## Energy balance of an ionisation cascade

### Premises and conventions

A photon of energy $h\nu$ is absorbed in a film of closed-shell molecules and starts a cascade of electronic collisions. An *ion pair* is one freed electron together with the positive charge it leaves behind. The energy account rests on five premises.

1. All of $h\nu$ stays in the film: no electron and no photon carries energy out.
2. Let $\Delta$ be the lowest electronic excitation energy of a molecule. An electron with kinetic energy above $\Delta$ loses energy through ionisation and electronic excitation alone. Below $\Delta$ it can do neither, and it is called a subexcitation electron.
3. The account is closed when every free electron has entered the subexcitation range and no ion or excited molecule can release a further electron. Recombination has not yet begun.
4. The energies of ions, excited molecules and free electrons add; interaction energies between them are set to zero.
5. Kinetic energy is counted from the lowest level of a free electron in the film. The cost of an ionisation is counted to that same level.

The cost of an ionisation includes excitation energy left in the ion. If Auger decay removes a second electron from a molecule, two ionisations are counted, and the energy of the final doubly charged ion is their combined cost. The kinetic energy of an electron is recorded as it enters the subexcitation range, so heat released later is not counted twice.

### The balance for one cascade

Let one cascade produce $n_i$ ionisations with total cost $A$, $n_x$ neutral excitations with total cost $B$, and subexcitation electrons with total kinetic energy $C$. By premises 1 to 4, energy conservation gives

$$h\nu = A + B + C .$$

The number of subexcitation electrons follows from a count. Before absorption there is no free electron. Each ionisation adds one, an excitation adds none, and none is lost before the account is closed. The cascade therefore ends with exactly $n_i$ free electrons, and the photoelectron is one of them.

### Averaging over cascades

Cascades started by equal photons differ in their outcomes. Angle brackets denote the mean over many of them. Define

$$N_i=\langle n_i\rangle,\quad N_x=\langle n_x\rangle,\quad E_i=\frac{\langle A\rangle}{N_i},\quad E_x=\frac{\langle B\rangle}{N_x},\quad E_s=\frac{\langle C\rangle}{N_i},$$

with $N_i>0$ and $N_x>0$; if there are no excitations, their term is zero. Thus $E_i$ and $E_x$ are means per event over the whole ensemble. Because the numbers of ionisations and free electrons agree, $E_s$ is both the subexcitation energy per ionisation and the mean energy per subexcitation electron.

The mean of the balance is

$$h\nu = N_iE_i+N_xE_x+N_iE_s .$$

Division by $N_i$ gives the mean energy spent per ion pair, $W=h\nu/N_i$:

$$\boxed{W=E_i+\frac{N_x}{N_i}E_x+E_s,\qquad N_i=\frac{h\nu}{W}}$$

This $W$ is the ratio of the photon energy to the mean number of pairs. It is not the mean of the ratios $h\nu/n_i$. Since $1/n$ is convex for $n>0$, Jensen's inequality gives $\langle h\nu/n_i\rangle\ge h\nu/\langle n_i\rangle$ whenever every cascade has $n_i\ge1$.

### The upper bound

Let $I_{\min}>0$ be the least cost per freed electron among all final ionic states. Then $A\ge n_iI_{\min}$ in every cascade. Since $B\ge0$ and $C\ge0$,

$$n_iI_{\min}\le A\le h\nu\quad\Rightarrow\quad n_i\le\frac{h\nu}{I_{\min}} .$$

The mean obeys the same bound, $N_i\le h\nu/I_{\min}$. Equality requires that each ionisation cost $I_{\min}$, that no excitation occur and that all freed electrons end with zero kinetic energy.

### A cascade that can be solved

A small model shows how the averages combine. Energies are whole multiples of a unit $u$. Ionisation costs $3u$, excitation costs $2u$, and a photon of $9u$ first ionises a molecule, which leaves a photoelectron of $6u$.

An electron with energy $nu$, $n\ge3$, ionises or excites with probability $1/2$ each. After an ionisation the two electrons share $(n-3)u$, and the $n-2$ ordered divisions into whole units are equally probable. An electron with $2u$ excites and stops. Electrons with $0$ or $u$ are subexcitation electrons.

Let $f_n$ be the mean yield of some quantity from an electron of energy $nu$, and let $b_n$ be the mean contribution of its next collision. After an ionisation, each of the two electrons has each energy from $0$ to $(n-3)u$ with probability $1/(n-2)$. Hence, for $n\ge3$,

$$f_n=b_n+\frac{1}{n-2}\sum_{k=0}^{n-3}f_k+\frac12f_{n-2}.$$

Write $a_n$ for further ionisations, $x_n$ for excitations and $s_n$ for final kinetic energy in units of $u$. Their contributions for $n\ge3$ are $b_n=1/2$, $1/2$ and $0$. The starting values are $a_0=a_1=a_2=0$; $x_0=x_1=0$, $x_2=1$; and $s_0=s_2=0$, $s_1=1$. The recursion gives

| $n$ | $a_n$ | $x_n$ | $s_n$ |
|---|---|---|---|
| 3 | 0.500 | 0.500 | 0.500 |
| 4 | 0.500 | 1.000 | 0.500 |
| 6 | 0.875 | 1.375 | 0.625 |

Including the first ionisation, $N_i=1+a_6=$ 1.875. With $E_i=3u$, $E_x=2u$, $N_x=x_6$ and $E_s=s_6u/N_i$, the boxed formula gives $W=$ 4.800 $u$. Then $9u/W=$ 1.875, which is the mean number found from the recursion.

The distribution of $n_i$ shows the difference between the two averages. No further ionisation occurs if the photoelectron excites at $6u$ and again at $4u$, with probability $1/4$. Two further ionisations require an ionisation at $6u$, a division that gives all $3u$ to one electron, and an ionisation by that electron: $\frac12\cdot\frac12\cdot\frac12=\frac18$. The remaining probability, $5/8$, belongs to one further ionisation. Hence $n_i=1,2,3$ have probabilities $1/4$, $5/8$, $1/8$, and the mean of $9u/n_i$ is 5.438 $u$, larger than $W$. The largest count, three, equals the bound $9u/3u$.

### From photons to fast electrons

For an incident electron, $h\nu$ must be replaced by the energy deposited in the film. Let the electron have kinetic energy $E_0$ just inside the entrance face and $E_1$ just before the exit face. Its secondaries stay in the film, and premises 2 to 5 hold for them; the primary loses energy through ionisation and electronic excitation alone, and no radiation carries energy out. The deposited energy is $D=E_0-E_1$.

The transmitted primary is not among the electrons left behind, so these again number $n_i$. The previous averaging, now over incident electrons, gives

$$\langle D\rangle=N_i\left(E_i+\frac{N_x}{N_i}E_x+E_s\right),\qquad N_i=\frac{\langle D\rangle}{W},\qquad N_i\le\frac{\langle D\rangle}{I_{\min}} .$$

The costs and the ratio $N_x/N_i$ are now those of the electron-induced cascades.

If the primary instead stops in the film, it becomes one more subexcitation electron. With $E_s$ defined as the mean energy per subexcitation electron, the balance is $E_0=N_iE_i+N_xE_x+(N_i+1)E_s$, so $N_i=(E_0-E_s)/W$.

For a transmitted electron on a straight path normal to a film of thickness $t$, let $S$ be the mean energy deposited per unit length, taken as constant. Then $\langle D\rangle=St$. A fluence $\Phi$ of incident electrons creates $\Phi N_i$ pairs per unit area. Division by $t$ gives the mean pair density

$$\rho_i=\frac{\Phi N_i}{t}=\frac{\Phi S}{W}.$$

### Numerical illustration: a novolac film under fast electrons

Consider a model novolac film of thickness 100 nm, crossed by electrons of 100 keV at a fluence of 3 electrons per nm². Electrons returning from the substrate are left out of the model. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $S$ | 0.5 eV/nm |
| $E_i$ | 11 eV |
| $E_x$ | 7 eV |
| $N_x/N_i$ | 1 |
| $E_s$ | 3 eV |
| $\Delta$ | 4 eV |
| $I_{\min}$ | 8 eV |

They satisfy the required inequalities $E_i\ge I_{\min}$, $E_x\ge\Delta$ and $E_s<\Delta$.

The energy per ion pair is the sum of the three terms, $W=$ 21 eV. Ionisation takes 52.4 % of the deposited energy, excitation 33.3 %, and subexcitation electrons 14.3 %.

Each incident electron deposits on average $\langle D\rangle=St=$ 50 eV, less than one thousandth of its incident energy. The mean number of ion pairs is therefore

$N_i=\langle D\rangle/W=$ 2.38 per incident electron,

below the bound $\langle D\rangle/I_{\min}=$ 6.25. Dividing the full incident energy by $W$ would instead give 4760 pairs, too many by the factor $E_0/\langle D\rangle=$ 2000.

The plot below shows $N_i$ against the ratio $N_x/N_i$ at fixed $\langle D\rangle=$ 50 eV, $E_i=$ 11 eV and $E_x=$ 7 eV, for the assumed $E_s=$ 3 eV and for $E_s=0$. The yield falls as excitations take a larger part of the deposited energy. Even without excitations and with $E_s=0$ it reaches only 4.55, below the bound, because the mean cost $E_i$ exceeds $I_{\min}$.

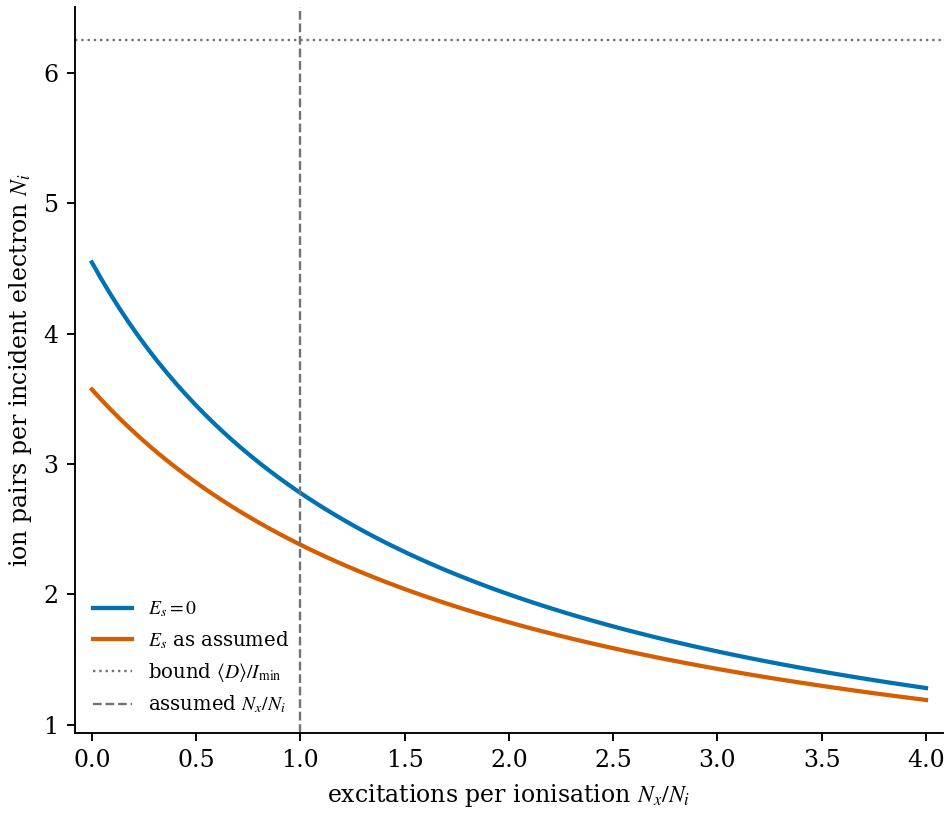

At the stated fluence the mean density of ion pairs created in the model film, before recombination, is $\rho_i=$ 0.0714 nm⁻³.